Quenched spin-orbit splitting and orbital g factor of an orbital triplet

Problem. An ion in an orbital triplet state is coupled to vibrations of e_g symmetry. Find its spin-orbit levels and g factors, apply the result to the terms ²T₂, ⁵T₂ and weak-field ⁴T₁, and evaluate it for a model of Fe²⁺ in CaO.

Premises and conventions

P1. The site has octahedral symmetry O_h. One orbital triplet with spin S is kept, and all other electronic states are omitted. The triplet comes from a single free-ion term: T₂ from a D term (²T₂ of d¹, ⁵T₂ of high-spin d⁶), or T₁ from an F term (⁴T₁ of high-spin d⁷ in the weak-field limit, without admixture of ⁴P). The electronic basis functions do not depend on the nuclear coordinates.

P2. Angular momenta are in units of ħ, and the spin g factor is set to 2. The spin-orbit and Zeeman operators are

H_SO = λ L·S,   H_Z = μ_B B·(kL + 2S).   (1)

The constant λ has either sign, and k > 0 is the orbital reduction factor. Both include any reduction by covalency, and both are independent of the nuclear coordinates.

P3. The vibrations are a finite set of harmonic e_g pairs, labelled j, with frequencies ω_j. They couple linearly to the triplet, with arbitrary strength. Coupling to modes of other symmetry is omitted.

P4. H_SO is a perturbation on the vibronic levels, with |λ| ≪ ħω_j for every j. H_Z is a perturbation on the spin-orbit levels, with μ_B|B| small compared with their separations. Steps 4 to 7 work to first order. Step 8 derives the next order and the further conditions for dropping it.

Step 1. The fictitious angular momentum

Take a real basis |x⟩, |y⟩, |z⟩ of the triplet, and let the indices a, b, c run over x, y, z. Define three matrices by

(l_c)_ab = −i ε_abc,   (2)

where ε_abc is the antisymmetric symbol. They obey [l_x, l_y] = i l_z and its cyclic permutations, with l² = 2. They therefore form a fictitious angular momentum l = 1. All their diagonal elements vanish in this basis.

The components of L transform as T₁, which occurs once in T₁ ⊗ T₁ and once in T₂ ⊗ T₂. By the Wigner-Eckart theorem, inside the triplet

L = α l.   (3)

The number α is the mean value of L_z in the state (|x⟩ + i|y⟩)/√2, which has l_z = 1. The matrices of L within a term are fixed by its orbital quantum number, so they can be computed with harmonic polynomials of that degree.

For T₂ from a D term the basis is yz, zx, xy. The combination yz + izx = iz(x − iy) has L_z = −1, so α = −1.

For T₁ from an F term the basis is x(5x² − 3r²), y(5y² − 3r²), z(5z² − 3r²). On the unit sphere, with polar angles ϑ and φ, the first function plus i times the second is

(5/4) sin³ϑ exp(−3iφ) − (3/4) sinϑ (5cos²ϑ − 1) exp(iφ).

The squared moduli of the two parts, integrated over cosϑ, are 10/7 and 6/7. The state thus has weight 5/8 for L_z = −3 and weight 3/8 for L_z = 1, and α = −15/8 + 3/8 = −3/2.

Step 2. The vibronic ground triplet

Describe pair j by the dimensionless coordinates q_j = (q_jθ, q_jε), which transform as 2z² − x² − y² and √3(x² − y²). The conjugate momenta p_j obey [q, p] = i for each component. The representation E occurs once in the symmetric square of either triplet, so each pair has one coupling constant V_j:

H₀ = Σ_j [ (ħω_j/2)(p_j² + q_j²) + V_j (q_jθ U_θ + q_jε U_ε) ],   (4)

U_θ = diag(1/2, 1/2, −1),   U_ε = diag(−√3/2, √3/2, 0).

Both matrices are diagonal, and by P1 the nuclear kinetic energy does not act on the electronic basis. H₀ therefore separates into one vibrational problem for each orbital |a⟩. In that problem the coupling is V_j q_j·n_a, with

n_x = (1/2, −√3/2),   n_y = (1/2, √3/2),   n_z = (−1, 0).

These are unit vectors with n_a·n_b = −1/2 and |n_a − n_b|² = 3 for a ≠ b. Put κ_j = V_j/ħω_j and complete the square:

(ħω_j/2) q_j² + V_j q_j·n_a = (ħω_j/2) |q_j + κ_j n_a|² − E_JT,j.

Here E_JT,j = V_j²/(2ħω_j) is the Jahn-Teller energy of the pair. Its ratio to the vibrational quantum is

σ_j = E_JT,j/ħω_j = κ_j²/2.   (5)

Each orbital has a harmonic well with unchanged frequencies, centred at q_j = −κ_j n_a. The three wells are equally deep, and their ground states are

Ψ_a = |a⟩ χ_a,   χ_a = Π_j π^(−1/2) exp(−|q_j + κ_j n_a|²/2).   (6)

The cubic operations permute the wells as they permute the orbitals. The three Ψ_a therefore form a degenerate triplet of the same symmetry as the electronic one. The next vibronic level lies higher by the smallest ħω_j.

Step 3. The reduction factor

For an operator O that acts on the orbital states alone, (6) gives

⟨Ψ_a|O|Ψ_b⟩ = O_ab ⟨χ_a|χ_b⟩.   (7)

For a = b the overlap is 1. For a ≠ b use, for each pair, the identity

|q + κn_a|² + |q + κn_b|² = 2|q + κ(n_a + n_b)/2|² + (κ²/2)|n_a − n_b|².

The product of the two Gaussians is then a normalised Gaussian centred midway between the wells, multiplied by exp(−κ²|n_a − n_b|²/4). Its integral is exp(−3κ²/4) = exp(−3σ/2). The integrals over different pairs multiply, so the overlap is

K = exp(−(3/2) Σ_j σ_j) = exp(−(3/2) Σ_j E_JT,j/ħω_j).   (8)

This value is the same for all a ≠ b. Since l has no diagonal elements, every nonzero element acquires the same factor:

⟨Ψ_a|l_c|Ψ_b⟩ = K (l_c)_ab.   (9)

Thus K is the vibronic reduction factor K(T₁), the Ham factor for orbital operators of symmetry T₁, and 0 < K ≤ 1. The modes enter through the sum of the σ_j, so a given Jahn-Teller energy quenches more strongly when it belongs to a mode of lower frequency.

The spin operator is the unit matrix in orbital space. By (7) it is not reduced.

Step 4. The effective Hamiltonian

First-order degenerate perturbation theory requires the matrix of H_SO + H_Z among the 3(2S + 1) products of a Ψ_a with a spin state. Insert (3) and (9) into (1), and let l now act on the labels of the Ψ_a:

H₁ = αKλ l·S + μ_B B·(αkK l + 2S).   (10)

This is the Hamiltonian of the triplet without vibronic coupling, with the replacements

λ → Kλ,   k → kK.   (11)

Step 5. The spin-orbit levels

Put J = l + S. Its quantum number J runs from |S − 1| to S + 1 in unit steps. From J² = l² + S² + 2 l·S, the eigenvalue of l·S is

Λ_J = [J(J + 1) − 2 − S(S + 1)]/2.

At zero field the levels, measured from the vibronic ground energy, and their intervals are

E_J = αKλ Λ_J,   E_J − E_(J−1) = αKλ J.   (12)

Every interval is reduced by the factor K. The eigenvectors are those of l·S and do not depend on K.

Step 6. The g factors

Take B along z. Define g_J by the Zeeman energy g_J μ_B B M, where M is the eigenvalue of J_z. This convention fixes the sign of g_J, while the spacing of the Zeeman levels depends on |g_J|.

By P4 the Zeeman term is needed within one level J. There the projection theorem replaces l by β_J J and S by (1 − β_J) J, with

β_J = ⟨l·J⟩/[J(J + 1)] = (2 + Λ_J)/[J(J + 1)],

because l·J = l² + l·S. Substitution in (10) gives, for J > 0,

g_J = 2(1 − β_J) + αkK β_J.   (13)

The first term is the spin part and is independent of K. The second is the orbital part and is proportional to kK.

Step 7. The three terms

(a) ²T₂, with S = 1/2 and α = −1. The spin transforms as Γ₆ of the double group, and T₂ ⊗ Γ₆ = Γ₇ + Γ₈. Hence J = 1/2 is the doublet Γ₇ and J = 3/2 is the quartet Γ₈. The values of Λ_J are −1 and 1/2, so

E(Γ₇) = Kλ,   E(Γ₈) = −Kλ/2,

|E(Γ₇) − E(Γ₈)| = (3/2)|λ|K.   (14)

The quartet lies lower for λ > 0. For the doublet β = (2 − 1)/(3/4) = 4/3, and (13) gives g = −2/3 − 4kK/3, that is,

|g(Γ₇)| = (2 + 4kK)/3.   (15)

(b) ⁵T₂, with S = 2 and α = −1. For J = 1, 2, 3 the values of Λ_J are −3, −1, 2, and the energies are 3Kλ, Kλ, −2Kλ. For λ < 0 the level J = 1 is lowest, and the other two lie 2|λ|K and 5|λ|K above it. For J = 1, β = (2 − 3)/2 = −1/2, so

g(J = 1) = 3 + kK/2.   (16)

(c) Weak-field ⁴T₁, with S = 3/2 and α = −3/2. For J = 1/2, 3/2, 5/2 the values of Λ_J are −5/2, −1, 3/2, and the energies are 15Kλ/4, 3Kλ/2, −9Kλ/4. For λ < 0 the doublet is lowest. For it β = (2 − 5/2)/(3/4) = −2/3, so

g(J = 1/2) = 10/3 + kK.   (17)

In all three cases g contains k and K as a product. A first-order g factor therefore cannot separate the covalent reduction from the vibronic one.

Step 8. The next order and the range of validity

Take a single pair, with parameters ω, κ and σ. The spin Zeeman term does not change the vibronic state. The rest of the perturbation is α l·w, with w = λS + kμ_B B. In second order it gives the following operator, written as a matrix in the labels of the Ψ_a:

(H₂)_ab = −α² Σ_c (l·w)_ac (l·w)_cb Σ_(ν≥1) O_ν/(νħω).

Here O_ν is the sum of ⟨χ_a|χ′⟩⟨χ′|χ_b⟩ over the states χ′ of well c with ν quanta. The label c differs from a and b, because l has no diagonal elements.

Seen from well c, the displaced Gaussian χ_a is a coherent state with amplitude u_a = κ(n_c − n_a)/√2. Its squared length is ξ = 3σ, and exp(−ξ) = K². Its overlap with the state having m and m′ quanta in the two components is

exp(−ξ/2) (u_aθ)^m (u_aε)^m′ / √(m! m′!).

Summing over m + m′ = ν with the binomial theorem gives O_ν = K²(u_a·u_b)^ν/ν!. The scalar product is ξ for a = b and ξ/2 for a ≠ b. Diagonal and off-diagonal elements thus carry the respective factors

f_d = K² G(ξ),   f_o = K² G(ξ/2),   G(ξ) = Σ_(ν≥1) ξ^ν/(ν·ν!).   (18)

By (2), the part of (l·w)² that is diagonal in the orbital labels is Σ_c l_c² w_c². Therefore

H₂ = −(α²/ħω) [ f_o (l·w)² + (f_d − f_o) Σ_c l_c² w_c² ].   (19)

Since f_o ≤ f_d, the field-free part of H₂ is of order f_d λ²/ħω, while the intervals (12) are of order K|λ|. For a single pair, the first-order energies (12) and (14) thus hold under P1 to P4 together with

η = f_d|λ|/(Kħω) ≪ 1.   (20)

A level with J ≤ 3/2 is irreducible under the cubic rotations, so the field-free part of H₂ does not split it. Its g factor (13), and hence (15) to (17), holds under the same conditions. A level with J ≥ 2 can be split at zero field by the last term of (19). For such a level (13) requires in addition that the Zeeman spacing exceed this splitting, |g_J|μ_B|B| ≫ (f_d − f_o)λ²/ħω.

Now apply (19) to ⁵T₂, first at zero field. The trace over a level J is unchanged by a joint rotation of l and S. In the mean shift of a level, Σ_c l_c² S_c² may therefore be replaced by its average over the orientations of the cubic axes. The average of a product of four components of a unit vector is 1/15 of the sum of the three pairings of Kronecker deltas. The three axes together then give

(1/5) [ l²S² + (l·S)² + Σ_ab l_a l_b S_b S_a ].

By the commutation rules the last sum equals (l·S)² + l·S. For S = 2 the average is (12 + 2Λ_J² + Λ_J)/5, which is 27/5 for J = 1 and 13/5 for J = 2. The values of (l·S)² are 9 and 1. For λ < 0, the interval Δ = 2|λ|K from J = 1 to the centroid of J = 2 changes by

δΔ = (λ²/ħω) [ 8f_o + (14/5)(f_d − f_o) ] = (λ²/ħω)(26f_o + 14f_d)/5.   (21)

The part of (19) that is linear in B is

−(kλμ_B B/ħω) [ f_o ((l·S) l_z + l_z (l·S)) + 2(f_d − f_o) l_z² S_z ].

In the state J = 1, M = 1, the operator multiplying f_o has the mean value 2Λ₁β₁ = 3. The squared Clebsch-Gordan coefficients of this state are 3/5, 3/10 and 1/10 for (l_z, S_z) = (−1, 2), (0, 1) and (1, 0), so ⟨l_z² S_z⟩ = 6/5. Hence

δg = −(kλ/ħω) [ 3f_o + (12/5)(f_d − f_o) ] = −(kλ/ħω)(3f_o + 12f_d)/5.   (22)

Mixing of different J by H₂ adds nothing to δg at this order. Under the cubic rotations generated by J, the level J = 1 spans T₁ and J = 2 spans E + T₂, so the invariant field-free part of H₂ does not connect them. The Zeeman term of (10) is a vector operator and does not connect J = 1 with J = 3.

Step 9. Numerical illustration: a model of Fe²⁺ in CaO

Model the ion as high-spin d⁶, term ⁵T₂, on an octahedral cation site of the rock-salt lattice, coupled to one effective e_g pair. Energies are quoted as wavenumbers. The quantum ħω of the pair is assumed equal to the longitudinal optical frequency of CaO, 585 cm⁻¹ (compiled value, Rakesh Roshan 2021). The other parameters are also assumed: E_JT = 300 cm⁻¹, λ = −80 cm⁻¹ and k = 0.8. The results below are those of this model.

Equations (5) and (8) give

σ = 0.513,   K = exp(−3σ/2) = 0.463.

The effective spin-orbit constant is Kλ = −37.1 cm⁻¹, and the effective orbital factor is kK = 0.371. Step 7(b) gives the following changes from the uncoupled ion (K = 1) to the coupled ion in first order.

Height of J = 2 above J = 1: from 160 cm⁻¹ to 74.1 cm⁻¹.
Height of J = 3 above J = 1: from 400 cm⁻¹ to 185 cm⁻¹.
Orbital part of g(J = 1): from 0.400 to 0.185.
Total g(J = 1): from 3.400 to 3.185.

The quenched multiplet is narrower than one vibrational quantum. Equation (18) gives f_d = 0.517 and f_o = 0.203, and the expansion parameters are |λ|/ħω = 0.14 and η = 0.15. From (21) and (22),

δΔ = 27.4 cm⁻¹,   δg = 0.149.

Each correction is smaller than the first-order term that it corrects, 2|λ|K and kK/2 respectively. They nevertheless undo 32 % of the reduction of Δ and 69 % of the reduction of g. With these parameters, Δ = 74.1 cm⁻¹ and g = 3.19 are therefore the leading terms of the expansion in λ/ħω, and carrying it one order further gives Δ = 102 cm⁻¹ and g = 3.33.

Step 8 corrects the first-order interval Δ = 2|λ|K of ⁵T₂ by δΔ, and the figure shows both terms and their sum against E_JT, with ħω = 585 cm⁻¹ and λ = −80 cm⁻¹ held fixed. The first-order interval falls exponentially from the uncoupled value of 160 cm⁻¹, while δΔ rises from zero, passes through a maximum and then falls more slowly. Well beyond the model value E_JT = 300 cm⁻¹ the two terms become comparable, and the factor K alone no longer describes the splitting.

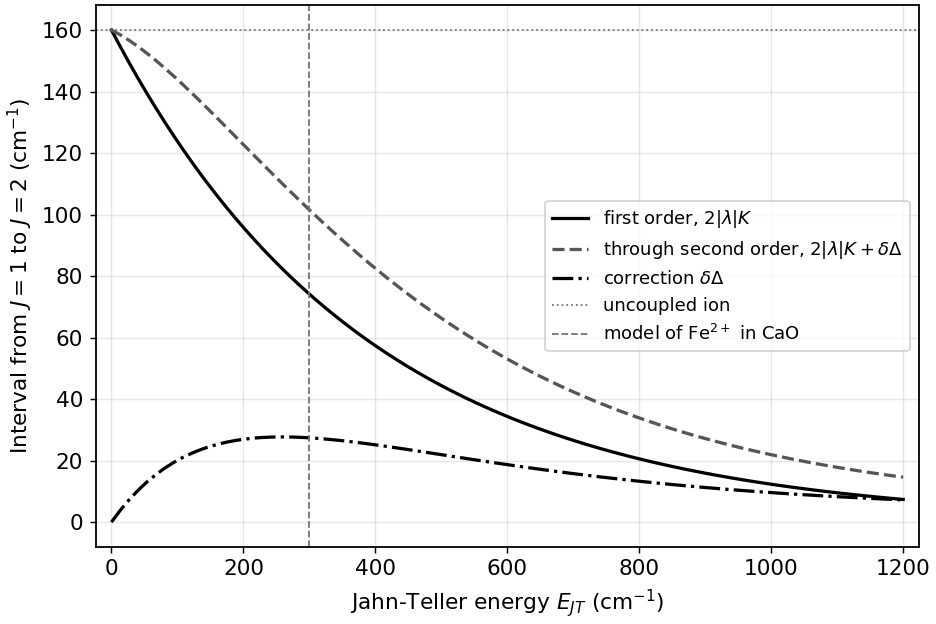

